\section*{Over-barrier radius for resonant charge exchange}

\subsection*{1. Process, conventions and premises}

A singly charged ion passes a neutral atom of its own kind and takes over one electron:
\begin{equation}
\mathrm{X}^{+}_{B}+\mathrm{X}_{A}\;\longrightarrow\;\mathrm{X}_{B}+\mathrm{X}^{+}_{A}.
\label{eq:process}
\end{equation}
The labels $A$ and $B$ follow the cores. The electron starts on $A$. The task is to find the core separation below which it can pass classically to $B$, and the cross section that follows.

Units are SI, $e>0$ is the elementary charge, and
\begin{equation}
\kappa=\frac{e^{2}}{4\pi\varepsilon_0}.
\label{eq:kappa}
\end{equation}
The exponential function is written $\exp$. The electron's potential energy is zero when it is infinitely far from both cores. The core--core repulsion $\kappa/R$ is kept out of the electron's energy. At fixed separation $R$ it is a constant and shifts level and barrier equally.

The premises are:
\begin{enumerate}
\item[P1.] One electron is active. Each core acts on it as a point charge $+e$. The cores are identical and in the same internal state.
\item[P2.] In the isolated atom the electron has energy $-U$, with $U>0$. Its classical position distribution is isotropic about the core.
\item[P3.] The cores move slowly compared with the electron, so level and barrier are evaluated at fixed $R$. The second core shifts the level by its mean potential energy over the undistorted distribution of P2 (first order).
\item[P4.] Passage is classical: the electron never enters a region where its kinetic energy would be negative. Tunnelling is left out.
\item[P5.] The relative motion of the cores is a straight line at constant speed $v$ with impact parameter $b$.
\item[P6.] While the passage is open, the electron changes cores at a constant rate $\nu$, the same in both directions. While it is closed, the rate is zero.
\end{enumerate}

\subsection*{2. Size of the isolated atom}

In the isolated atom, with momentum $p$ and electron mass $m$,
\begin{equation}
-U=\frac{p^{2}}{2m}-\frac{\kappa}{r}.
\end{equation}
Since $p^2\ge 0$, the distance $r$ from the core obeys
\begin{equation}
r\le r_0,\qquad r_0=\frac{\kappa}{U}.
\label{eq:r0}
\end{equation}
The distribution of P2 therefore lies inside a sphere of radius $r_0$.

\subsection*{3. Level of the electron near a second core}

Place core $B$ at distance $R$ from core $A$. Let the electron be at distance $r$ from $A$, and let $c$ be the cosine of the angle between its position vector and the line $AB$. Its distance from $B$ is $\sqrt{R^2+r^2-2Rrc}$. For an isotropic distribution $c$ is uniform on $[-1,1]$, so the mean inverse distance at given $r$ is
\begin{equation}
\frac12\int_{-1}^{1}\frac{dc}{\sqrt{R^{2}+r^{2}-2Rrc}}
=\frac{(R+r)-|R-r|}{2Rr}
=\frac{1}{\max(r,R)} .
\label{eq:shell}
\end{equation}
The middle form follows from the antiderivative $-\sqrt{R^2+r^2-2Rrc}/(Rr)$. The last form follows by treating $r<R$ and $r>R$ separately.

Let $g(r)$ be the normalised distribution of $r$. By P3 the level is
\begin{equation}
E(R)=-U-\kappa\int_0^{r_0}\frac{g(r)}{\max(r,R)}\,dr .
\label{eq:levelgeneral}
\end{equation}
If $R\ge r_0$, every $r$ in the integral is at most $R$, and normalisation gives
\begin{equation}
E(R)=-U-\frac{\kappa}{R}\qquad (R\ge r_0).
\label{eq:level}
\end{equation}
If $R<r_0$, then $1/\max(r,R)\le 1/R$ gives the bound
\begin{equation}
E(R)\ge -U-\frac{\kappa}{R}\qquad (R<r_0).
\label{eq:levelbound}
\end{equation}

Exchanging the two cores leaves \eqref{eq:levelgeneral} unchanged. An electron on $B$ thus has the same level as an electron on $A$ at every $R$. This equality is the resonance: the transfer needs no energy from the motion of the cores.

\subsection*{4. Height of the barrier}

Put the origin midway between the cores, with $x$ along the line joining them and $\rho$ the distance from that line. Core $A$ is at $x=-R/2$ and core $B$ at $x=+R/2$. The electron's potential energy is
\begin{equation}
V(x,\rho)=-\frac{\kappa}{\sqrt{(x+R/2)^2+\rho^2}}-\frac{\kappa}{\sqrt{(x-R/2)^2+\rho^2}} .
\label{eq:V}
\end{equation}

\emph{On the axis between the cores}, $\rho=0$ and $|x|<R/2$, so
\begin{equation}
V(x,0)=-\kappa\left(\frac{1}{R/2+x}+\frac{1}{R/2-x}\right)
=-\frac{\kappa R}{R^{2}/4-x^{2}} .
\label{eq:axis}
\end{equation}
The denominator is largest at $x=0$. There $V$ has its maximum along the axis,
\begin{equation}
V_b(R)=V(0,0)=-\frac{4\kappa}{R}.
\label{eq:barrier}
\end{equation}

\emph{On the midplane}, $x=0$, so
\begin{equation}
V(0,\rho)=-\frac{2\kappa}{\sqrt{R^{2}/4+\rho^{2}}}\;\ge\;-\frac{4\kappa}{R}.
\label{eq:midplane}
\end{equation}

Every continuous path from $A$ to $B$ crosses the midplane. By \eqref{eq:midplane} it meets a potential energy of at least $V_b$ there. By \eqref{eq:axis} the straight path along the axis meets none higher than $V_b$. Hence $V_b$ is the lowest barrier over all paths:
\begin{itemize}
\item if $E<V_b$, the whole midplane is forbidden and the electron stays on its side;
\item if $E>V_b$, the kinetic energy is positive all along the axis between the cores, and a classical path is open.
\end{itemize}

\subsection*{5. The over-barrier radius}

For $R\ge r_0$, subtract \eqref{eq:barrier} from \eqref{eq:level}:
\begin{equation}
E(R)-V_b(R)=-U-\frac{\kappa}{R}+\frac{4\kappa}{R}=\frac{3\kappa}{R}-U .
\label{eq:difference}
\end{equation}
This decreases steadily with $R$ and vanishes at one separation,
\begin{equation}
\boxed{\,R_c=\frac{3\kappa}{U}=\frac{3e^{2}}{4\pi\varepsilon_0U}\,}
\label{eq:Rc}
\end{equation}
By \eqref{eq:r0}, $R_c=3r_0$. The zero therefore lies in the range $R\ge r_0$ where \eqref{eq:level} holds.

For $R<r_0$, the bound \eqref{eq:levelbound} gives
\begin{equation}
E(R)-V_b(R)\ge\frac{3\kappa}{R}-U>\frac{3\kappa}{r_0}-U=2U>0 .
\end{equation}
The path stays open down to the smallest separations. Altogether, the passage is open for $R<R_c$ and closed for $R>R_c$.

At $R=R_c$, $\kappa/R_c=U/3$. Level and barrier top then coincide:
\begin{equation}
E(R_c)=-U-\frac{U}{3}=-\frac{4U}{3},\qquad
V_b(R_c)=-4\,\frac{U}{3}=-\frac{4U}{3}.
\label{eq:coincide}
\end{equation}

The factor 3 is a difference of two effects. The two cores together lower the barrier top to $-4\kappa/R$, while the second core lowers the level by $\kappa/R$. Leaving out the level shift would give $4\kappa/U$, which is too large by a factor $4/3$ in radius and $16/9$ in area.

Core separation $R$, in units of $r_0=\kappa/U$, is the variable against which the level and the barrier top are plotted, both in units of $U$, so that the curves hold for any binding energy. The barrier top rises through the shifted level at $R_c=3r_0$, and the passage is open to the left of this crossing. The barrier top reaches the unshifted level $-U$ only at $R=4r_0$.

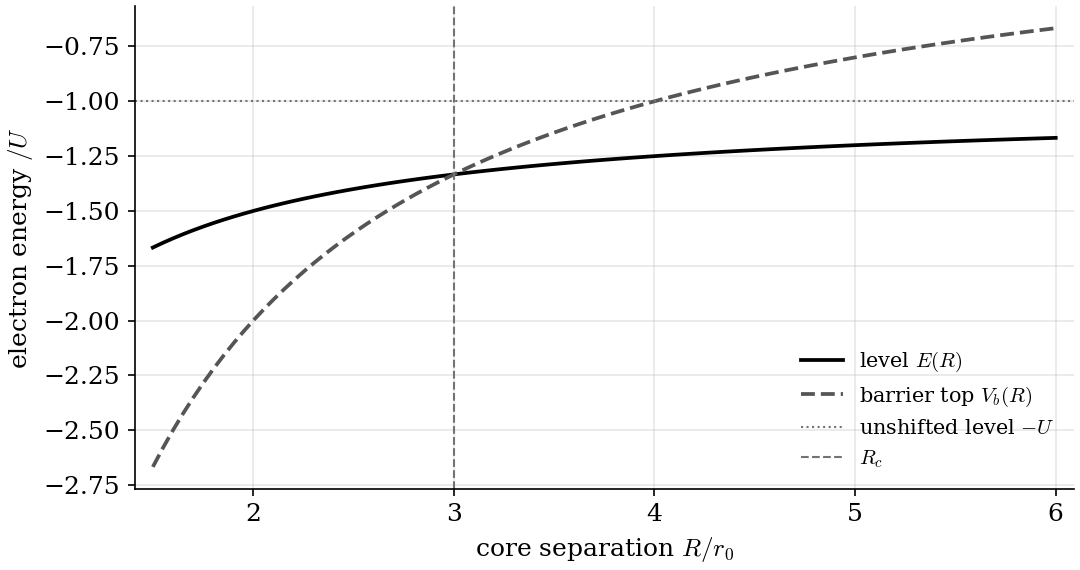

With the Bohr radius $a_0$ and the Hartree energy $E_h=\kappa/a_0$, the result reads
\begin{equation}
R_c=3a_0\,\frac{E_h}{U}.
\label{eq:atomic}
\end{equation}

\subsection*{6. Which encounters open the passage}

Before the passage opens, the interaction energy of ion and atom is the core--core repulsion plus the electron's level. For $R\ge R_c$, \eqref{eq:level} gives
\begin{equation}
\frac{\kappa}{R}+E(R)=\frac{\kappa}{R}-U-\frac{\kappa}{R}=-U .
\end{equation}
This does not depend on $R$, so no force acts at this order. The straight approach of P5 agrees with P3 down to $R_c$.

With $t=0$ at closest approach,
\begin{equation}
R(t)=\sqrt{b^{2}+v^{2}t^{2}} .
\label{eq:path}
\end{equation}
The smallest separation is $b$. The passage opens if and only if $b<R_c$. Setting $R(t)=R_c$ gives $t=\pm\sqrt{R_c^2-b^2}/v$, so it stays open for the time
\begin{equation}
\tau(b)=\frac{2}{v}\sqrt{R_c^{2}-b^{2}} .
\label{eq:tau}
\end{equation}

\subsection*{7. Equal sharing}

Let $P_A$ and $P_B$ be the probabilities of finding the electron on $A$ and on $B$, with $P_A+P_B=1$. Let $t'$ be the time since the passage opened. By P6,
\begin{equation}
\frac{dP_B}{dt'}=\nu P_A-\nu P_B=\nu(1-2P_B),\qquad P_B(0)=0 .
\label{eq:rate}
\end{equation}
The difference $1-2P_B$ starts at 1 and decays at the rate $2\nu$. When the passage closes, at $t'=\tau$, the transfer probability is
\begin{equation}
P(b)=\frac12\left[1-\exp(-2\nu\tau(b))\right]\qquad(b<R_c).
\label{eq:P}
\end{equation}
For $b>R_c$, $P(b)=0$. As $\nu\tau\to\infty$, $P\to 1/2$: after many changes of core the electron has lost the memory of its first owner. The value is one half because the rates in the two directions are equal.

\subsection*{8. Cross section}

A ring of impact parameters between $b$ and $b+db$ has area $2\pi b\,db$. Hence
\begin{equation}
\sigma=2\pi\int_0^{R_c}P(b)\,b\,db .
\label{eq:sigmadef}
\end{equation}
Define
\begin{equation}
y=\sqrt{1-\frac{b^{2}}{R_c^{2}}},\qquad s=\frac{4\nu R_c}{v}.
\label{eq:s}
\end{equation}
Then $b\,db=-R_c^2\,y\,dy$ and, from \eqref{eq:tau}, $2\nu\tau=sy$. The limits $b=0$ and $b=R_c$ become $y=1$ and $y=0$, so
\begin{equation}
\sigma=\pi R_c^{2}\int_0^1\left[1-\exp(-sy)\right]y\,dy .
\end{equation}
The first term integrates to $1/2$. Integration by parts gives the second:
\begin{equation}
\int_0^1 y\exp(-sy)\,dy=\frac{1-(1+s)\exp(-s)}{s^{2}} .
\end{equation}
Therefore
\begin{equation}
\sigma=\frac{\pi R_c^{2}}{2}F(s),\qquad
F(s)=1-\frac{2\left[1-(1+s)\exp(-s)\right]}{s^{2}} .
\label{eq:sigmaF}
\end{equation}

For $s>0$, $1+s<\exp(s)$, so the square bracket in $F$ lies between 0 and 1. This gives
\begin{equation}
1-\frac{2}{s^{2}}<F(s)<1 .
\label{eq:bound}
\end{equation}
In the limit of many changes of core per encounter, $s\to\infty$, $F\to1$ and
\begin{equation}
\boxed{\,\sigma_{\mathrm{cx}}=\frac{\pi R_c^{2}}{2}
=\frac{9\pi}{2}\left(\frac{e^{2}}{4\pi\varepsilon_0U}\right)^{2}\,}
\label{eq:sigma}
\end{equation}
In this limit the cross section does not depend on $v$ and varies as $U^{-2}$.

In the opposite limit, $s\to0$, expansion of the integrand gives $F\to 2s/3$ and
\begin{equation}
\sigma\to\frac{4\pi R_c^{3}}{3}\,\frac{\nu}{v}.
\end{equation}
This limit is taken within P6. The electron then changes core at most once to leading order, and the cross section falls as $1/v$. Equation \eqref{eq:sigma} thus needs $s\gg1$, in addition to P1--P6.

\subsection*{9. Rate coefficient and mean free path}

Let ions of speed $v$ cross a gas of their own atoms, at rest and with number density $n$. In a time $dt$ one ion sweeps the volume $\sigma_{\mathrm{cx}}v\,dt$. The rate coefficient and the collision frequency are
\begin{equation}
K=\sigma_{\mathrm{cx}}v,\qquad \nu_{\mathrm{cx}}=nK .
\label{eq:K}
\end{equation}
The flux $\Gamma$ of ions that have not yet exchanged charge obeys $d\Gamma/dz=-n\sigma_{\mathrm{cx}}\Gamma$ along the path coordinate $z$. It decays exponentially over the mean free path
\begin{equation}
\lambda=\frac{1}{n\sigma_{\mathrm{cx}}} .
\label{eq:lambda}
\end{equation}
By P5 the cores keep their velocities. Each transfer therefore leaves a fast neutral and an ion at rest.

\subsection*{10. Numerical illustration: O$^{+}$ in atomic oxygen}

An O$^{+}$ ion of kinetic energy 10 eV crosses a gas of O atoms at rest. The ion mass is 16 amu, the gas pressure 1 Pa and the gas temperature 600 K. The model takes an assumed binding energy $U=$ 14 eV and an assumed rate of core changes $\nu=$ 10¹⁵ s$^{-1}$. The results below are those of this model.

\emph{Radius.} Equation \eqref{eq:Rc} gives $R_c=$ 0.309 nm, or 5.83 Bohr radii. By \eqref{eq:coincide}, level and barrier top meet there at −18.7 eV.

\emph{Cross section.} Equation \eqref{eq:sigma} gives $\sigma_{\mathrm{cx}}=$ 0.150 nm$^2$.

\emph{Equal sharing.} The ion speed $v=\sqrt{2\mathcal{E}/M}$, with $\mathcal{E}$ the kinetic energy and $M$ the ion mass, is 11.0 km/s. Equation \eqref{eq:s} then gives $s=$ 112. By \eqref{eq:sigmaF} the cross section at this finite $s$ lies below $\pi R_c^2/2$ by 0.016 percent.

\emph{Rate coefficient and path.} Equation \eqref{eq:K} gives $K=$ 1.64 × 10⁻¹⁵ m$^3$/s. The ideal-gas law, with pressure $p_g$, temperature $T_g$ and Boltzmann constant $k_B$, gives $n=p_g/(k_BT_g)=$ 1.21 × 10²⁰ m$^{-3}$. From \eqref{eq:lambda}, the mean free path for charge exchange is $\lambda=$ 5.54 cm.